# Energy and wavelength across a band gap

Many of us carry a rule from free electrons into crystals: raise the energy and the wavelength gets shorter. Here it can be tested on an electron in a model chain with potential $V(x)=-2U\cos(2\pi x/a)$, where $x=0$ is the left edge of the drawing. The three wave functions are two-plane-wave forms, and their energies come from a band calculation. The edge states are Bloch states. The red one is evanescent: it can't exist throughout an infinite perfect chain, but it describes decay away from a surface or defect.

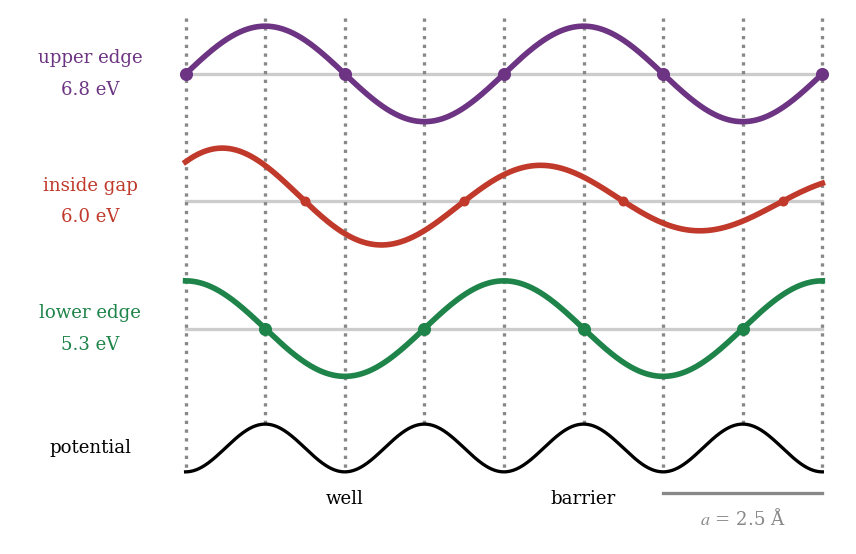

## Exercise

1. By what factor would the node spacing of a free electron change between the two edge energies? Compare this with the chain.
2. Use the positions of the nodes to explain where the energy difference between the edges goes, and find $U$.
3. Now ignore the edge energies. Find the gap from the red curve and the length bar alone, taking the red state to lie at midgap.

## Solution

**1.** For a free electron the spacing is $\pi\hbar/\sqrt{2mE}$, so it would change by $\sqrt{5.3/6.8}\approx0.88$, from 2.66 Å to 2.35 Å. Ten ångströms, the width of the drawing, would hold about 3.8 spacings at the lower energy and 4.3 at the upper. In the chain they hold exactly 4 at both: neighbouring dots are one length bar apart in the green row and in the purple row. The spacing doesn't change at all.

**2.** What changes is where the nodes sit. Follow the dotted lines down to the potential: the green nodes lie on barriers, the purple ones in wells. The green density, proportional to $\cos^2(\pi x/a)$, therefore collects in the wells, and its mean potential energy is $-U$. The purple density, proportional to $\sin^2(\pi x/a)$, collects on the barriers and gives $+U$.

Both states have the same kinetic energy, $\hbar^2p^2/2m\approx6.0$ eV with $p=\pi/a$. The whole difference is potential energy:

$$2U\approx6.8-5.3=1.5\ \text{eV},\qquad U\approx0.75\ \text{eV}.$$

**3.** The red dots keep the same spacing too, so the wave number has kept its real part $p$ and gained an imaginary part $\kappa$. Measure the two red crests from their grey line. The second is about 0.68 times as high as the first, and they are $2a=5$ Å apart:

$$\kappa\approx-\frac{\ln0.68}{5\ \text{Å}}\approx0.077\ \text{Å}^{-1}.$$

The waves with wave numbers $\pm p+i\kappa$ have kinetic energies that differ from their mean by $\pm i\hbar^2p\kappa/m$. The potential couples them with strength $U$, so energies measured from that mean obey

$$e^2=U^2-(\hbar^2p\kappa/m)^2.$$

At midgap $e=0$. With $\hbar^2/m=7.62$ eV Å²,

$$U=\frac{\hbar^2p\kappa}{m}\approx7.62\times1.257\times0.077\approx0.74\ \text{eV}.$$

The gap is $2U\approx1.5$ eV, in agreement with part 2. Across this gap, rising energy moves the nodes from barriers to wells and leaves their spacing fixed.